Dear colleague,

Your InP laser pilot line starts $\lambda$ lots per day, each of $m$ wafers in one carrier, so the wafer start rate is $r=m\lambda$. I take a model line with assumed values $\lambda=$ 0.5 per day and $m=$ 12, and four steps, each visited once:

\begin{center}
\begin{tabular}{lcc}
Step $j$ & $T_j$ (days, assumed) & $s_j$ (assumed)\\
\hline
1, epitaxy & 8 & 0.9\\
2, ridge etch & 10 & 0.85\\
3, thinning & 6 & 0.75\\
4, back metal & 9 & 0.95
\end{tabular}
\end{center}

Here $T_j$ is the mean time of a carrier at step $j$, queue included, and $s_j$ is the fraction of wafers entering step $j$ that survive it. The fraction of started wafers that enter step $j$ is $P_j$, with $P_1=1$ and $P_{j+1}=s_jP_j$; thus $P_5$ is the final survival fraction. The line is in a steady state with finite averages. Carrier times are statistically independent of breakage. A broken wafer is booked out when its carrier leaves the step, and an emptied carrier still runs to the end.

\textbf{A wrong attempt.} Carriers enter at rate $\lambda$, so Little's law puts $\lambda\sum_jT_j$ carriers on the line. Each carrier holds $m$ wafers. The wafer inventory would then be
\begin{equation}
N_{\mathrm{wrong}}=m\lambda\sum_{j=1}^{4}T_j ,
\end{equation}
or 198 wafers.

\textbf{The symptom.} This inventory puts $rT_4$ wafers at the last step. Dividing by their mean stay $T_4$, we find wafers leaving that step, whole or broken, at rate $r$. But wafers broken at step 1 have also left the line, at rate $r(1-s_1)$. Departures would total at least
\begin{equation}
r+r(1-s_1)=r(2-s_1)>r ,
\end{equation}
that is, 6.60 wafers per day against 6 started. A steady line cannot lose more wafers than it receives.

\textbf{The faulty line} is ``Each carrier holds $m$ wafers.'' It turns a lot count into a wafer count with the starting lot size, although breakage has thinned the lots.

\textbf{The mended derivation.} A carrier entering step $j$ holds $mP_j$ wafers on average. Wafers therefore arrive there at rate $\lambda mP_j=rP_j$ and stay for a mean time $T_j$. Little's law, applied to wafers at each step, gives $N_j=rP_jT_j$, and hence
\begin{equation}
N=r\sum_{j=1}^{4}P_jT_j,\qquad G=rP_5 ,
\end{equation}
where $G$ is the rate of good wafers leaving the line.

You can check the sum by following the fate of each started wafer. A fraction $P_j(1-s_j)$ breaks at step $j$ and is booked out after a mean time $T_1+\dots+T_j$ on the line, and a fraction $P_5$ completes the route. The mean time on the line per started wafer is
\begin{equation}
\sum_{j=1}^{4}P_j(1-s_j)\sum_{i=1}^{j}T_i+P_5\sum_{i=1}^{4}T_i
=\sum_{i=1}^{4}P_iT_i ,
\end{equation}
because the wafers that reach step $i$ are the ones that contribute $T_i$. Multiplication by $r$ returns $N$.

\textbf{The size of the error.} Subtracting the two inventories gives
\begin{equation}
N_{\mathrm{wrong}}-N=r\sum_{j=1}^{4}(1-P_j)T_j .
\end{equation}
For the model line, $N$ is 161 wafers and $G$ is 3.27 wafers per day. The wrong attempt overstates the inventory by 37.5 wafers, or 23.3\% of the correct value.

The two inventories coincide through step 1 and then part, with the gap widening all the way to the end of the line. Both are summed along the route against the accumulated mean step time, with $\lambda$, $m$, $T_j$ and $s_j$ held at the model line's values. Steps 1, 2 and 3 end at 8 days, 18 days and 24 days, and at each of these points the mended curve becomes less steep because fewer wafers enter the next step.

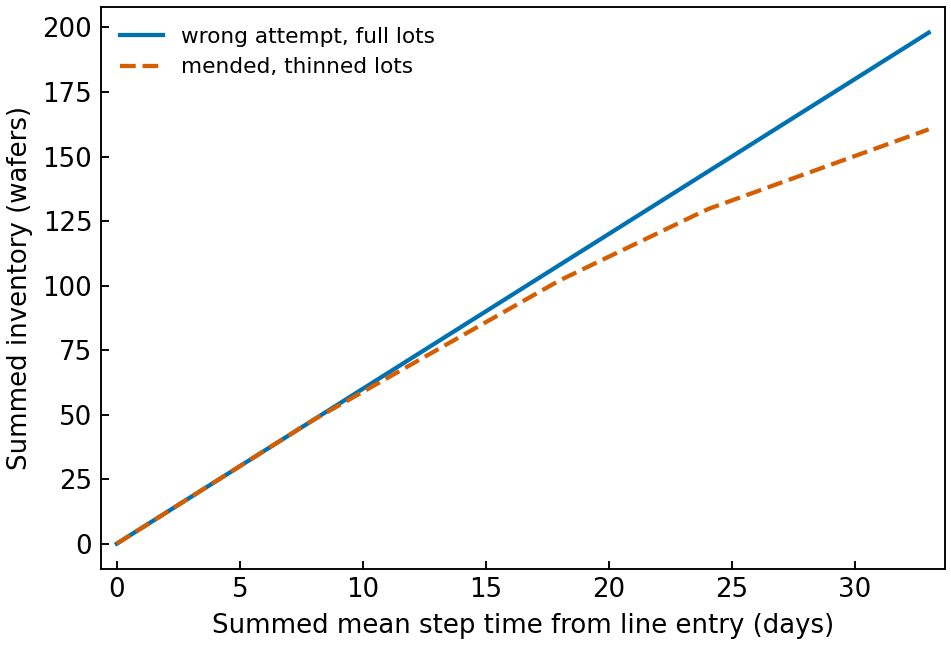

